## Thermal tensile strain of relaxed germanium on silicon

**Problem.** A Ge(001) layer of thickness $h_f$ = 1000 nm on a silicon wafer of thickness $h_s$ = 0.75 mm is cooled slowly. Dislocation glide keeps it strain-free down to $T_f$ = 500 °C. From there to $T_r$ = 20 °C, no dislocation moves or forms, and the layer stays bonded and uncracked.

Compiled values for Ge are the linear expansion coefficient $\alpha_{\rm Ge}$ = 5.7 ppm/K near room temperature (Kaye and Laby) and the elastic constants $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015). Assume that $\alpha_{\rm Ge}$ is constant over the interval and that the elastic constants apply at $T_r$. Model the wafer with an assumed constant $\alpha_{\rm Si}$ = 2.5 ppm/K and an assumed biaxial modulus $M_s$ = 200 GPa. Use linear elasticity far from the edges, with tension positive.

Find at $T_r$ (a) the in-plane strain on a rigid wafer, (b) the normal strain and the film stress, and (c) the correction for the wafer's compliance.

**Solution.**

**(a)** Let $a_{\rm Ge}(T)$ and $a_{\rm Si}(T)$ be the stress-free lattice parameters, with $\alpha=d\ln a/dT$. With the dislocations frozen, the number of Ge cells per Si cell along the interface is fixed. The film's in-plane parameter $a_\parallel$, equal to $a_{\rm Ge}$ at $T_f$, therefore follows the wafer:

$$a_\parallel(T_r)=a_{\rm Ge}(T_f)\,\frac{a_{\rm Si}(T_r)}{a_{\rm Si}(T_f)}.$$

Define $\varepsilon_\parallel=a_\parallel/a_{\rm Ge}-1$. For each solid, $a(T_f)/a(T_r)=\exp\int_{T_r}^{T_f}\alpha\,dT$, so

$$\varepsilon_\parallel=e^{J}-1\approx J,\qquad J=\int_{T_r}^{T_f}(\alpha_{\rm Ge}-\alpha_{\rm Si})\,dT .$$

The lattice mismatch has cancelled. The strain is tensile when $\alpha_{\rm Ge}>\alpha_{\rm Si}$ throughout the interval, because the wafer then contracts less than free Ge would. For the model,

$J$ = (5.7 − 2.5) ppm/K × 480 K = 0.00154.

Thus **$\varepsilon_\parallel$ = +0.154 %**. Replacing $e^J-1$ by $J$ makes a relative error of about $J/2$ = 7.7 × 10⁻⁴.

**(b)** The free surface carries no normal stress:

$$\sigma_\perp=2C_{12}\varepsilon_\parallel+C_{11}\varepsilon_\perp=0
\quad\Rightarrow\quad
\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel .$$

The in-plane stress is then

$$\sigma=(C_{11}+C_{12})\varepsilon_\parallel+C_{12}\varepsilon_\perp=M\varepsilon_\parallel,\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

With $2C_{12}/C_{11}$ = 0.744, the model gives **$\varepsilon_\perp$ = −0.114 %** and

$\sigma$ = 141 GPa × 0.00154 = **217 MPa**.

**(c)** Treat the wafer as a free plate with small deflections, and take $h_f\ll h_s$. The film, with corrected strain $\varepsilon'$, carries a force per unit width $f=M\varepsilon' h_f$ at $z=h_s/2$, where $z$ is measured from the wafer's midplane. The wafer's elastic strain is $e(z)=e_0+\kappa z$. The total force and moment vanish:

$$M_sh_se_0+f=0,\qquad \frac{M_sh_s^3}{12}\,\kappa+\frac{fh_s}{2}=0 .$$

At the interface, $e(h_s/2)=-4f/(M_sh_s)$. To first order in the strains, $\varepsilon'=\varepsilon_\parallel+e(h_s/2)$, so

$$\varepsilon'=\frac{\varepsilon_\parallel}{1+\eta},\qquad \eta=\frac{4Mh_f}{M_sh_s}.$$

The wafer counts as thick when $\eta\ll1$. Here $\eta$ = 0.0038, so compliance lowers the strain and stress by less than one part in a hundred, leaving the model layer with a tensile strain of 0.153 %.

How thin must the wafer be before its compliance matters? The plot shows $\varepsilon'$ against $h_s$ in the small-deflection model, with $h_f$ = 1000 nm, the moduli and the cooling interval held fixed. The strain approaches the rigid-wafer value of 0.154 % on thick wafers and falls short of it by more than about one part in a hundred only below $h_s$ = 0.28 mm, where $\eta$ exceeds $1/100$.

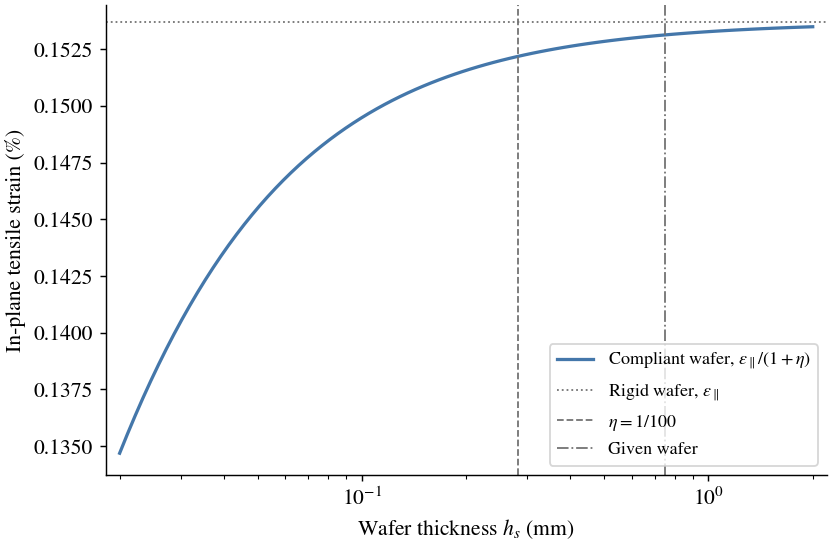

